# Finding a vibration frequency with tangents

In a polar crystal, a long-wavelength vibration can carry its own electric field. Its frequency $\Omega_j$ is then a zero of the dielectric function $\varepsilon(\omega)$ along the wave's direction $\hat q$. The black curve shows this function, divided by its electronic part $\varepsilon^\infty$, for an undamped model crystal with round parameters that represents no real material. Dotted lines mark the frequencies $\omega_j$ of vibrations without a macroscopic field, where the curve diverges.

Two searches for the highest zero, $\Omega_6^2$, use Newton's method: go vertically to the curve, follow the tangent to the axis, repeat.

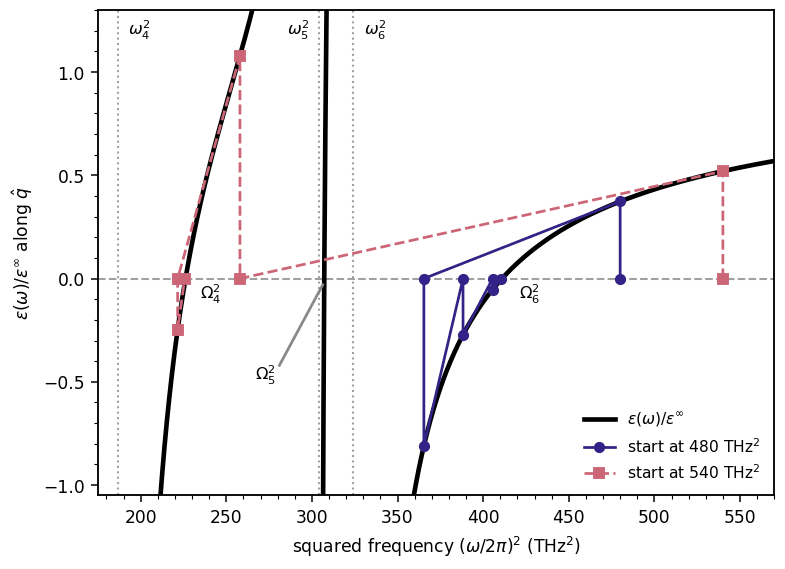

**1. What frequency is the blue search approaching?**

Its points close in on the rightmost crossing, near 411 THz². The axis shows the squared frequency, so $\Omega_6/2\pi\approx\sqrt{411}\approx20.3$ THz. At this frequency a field along $\hat q$ can exist with no displacement field along $\hat q$. No free charge is needed to drive it, so the vibration sustains itself.

**2. The salmon search starts at 540 THz², closer to $\Omega_6^2$ than to any other zero. Why does it end elsewhere?**

Compare the first tangents. The blue one drops 0.37 over about 115 THz², the salmon one 0.52 over about 282 THz². The salmon start is higher on the curve, but the slope there is only 0.0018 per THz², against 0.0032 for blue. At high frequency the ions barely follow the field, so the curve flattens towards 1 and its tangents reach far.

From 540 THz² there are only 216 THz² down to the divergence at $\omega_6^2$. The tangent runs past it, and past $\omega_5^2$ too, landing at 258 THz² under a different branch. The next steps settle on that branch's zero.

**3. Suppose you saw only the salmon result, about 226 THz². How could you tell which mode it is?**

Use the dotted lines. Between neighbouring divergences the curve climbs from $-\infty$ to $+\infty$ without ever turning down, so it crosses zero exactly once. Here every mode couples to the field, so each $\Omega_j^2$ lies between $\omega_j^2$ and $\omega_{j+1}^2$, and the highest lies above $\omega_6^2$.

The value 226 lies between $\omega_4^2\approx187$ and $\omega_5^2\approx304$, so it is $\Omega_4^2$. The search has found a genuine vibration, but not the one it was sent for. A small remainder $\varepsilon\approx0$ would not have revealed the mistake.

**4. Roughly how far to the right may a search start before its first step crosses $\omega_6^2$?**

A start at 480 lands at 365, and a start at 540 lands at 258. The landing point thus moves left by 107 while the start moves right by 60. To reach the divergence at 324, it must move left by 41 from the blue landing point:

$$480+60\times\frac{41}{107}\approx503\ \text{THz}^2 .$$

Linear interpolation is crude here, so take this as "about 500".

**5. Is there a starting region that cannot fail, however close to the divergence it reaches?**

Yes: anywhere between $\omega_6^2$ and $\Omega_6^2$. After its first jump, the blue search is in this region, and its points then move only to the right, without passing the crossing.

The reason is the curvature. To the right of $\omega_6^2$ the curve bends downward everywhere, so each tangent lies above it. Where a tangent reaches zero, the curve is still negative, and the crossing lies further right. The search can neither overshoot nor fall back through the divergence.

Starting almost on the dotted line looks dangerous, because the curve plunges there. Let $d$ be the distance above $\omega_6^2$. Very close to it, the curve behaves as $-s/d$, where the constant $s$ measures how strongly the mode couples to the field. Its slope is $s/d^2$, so the Newton step is

$$\frac{s/d}{s/d^2}=d .$$

The coupling cancels, and each step roughly doubles the distance from the divergence. The enormous negative value is matched by an even more enormous slope. For this search, the steep side is safe and the gentle side is where you can get lost.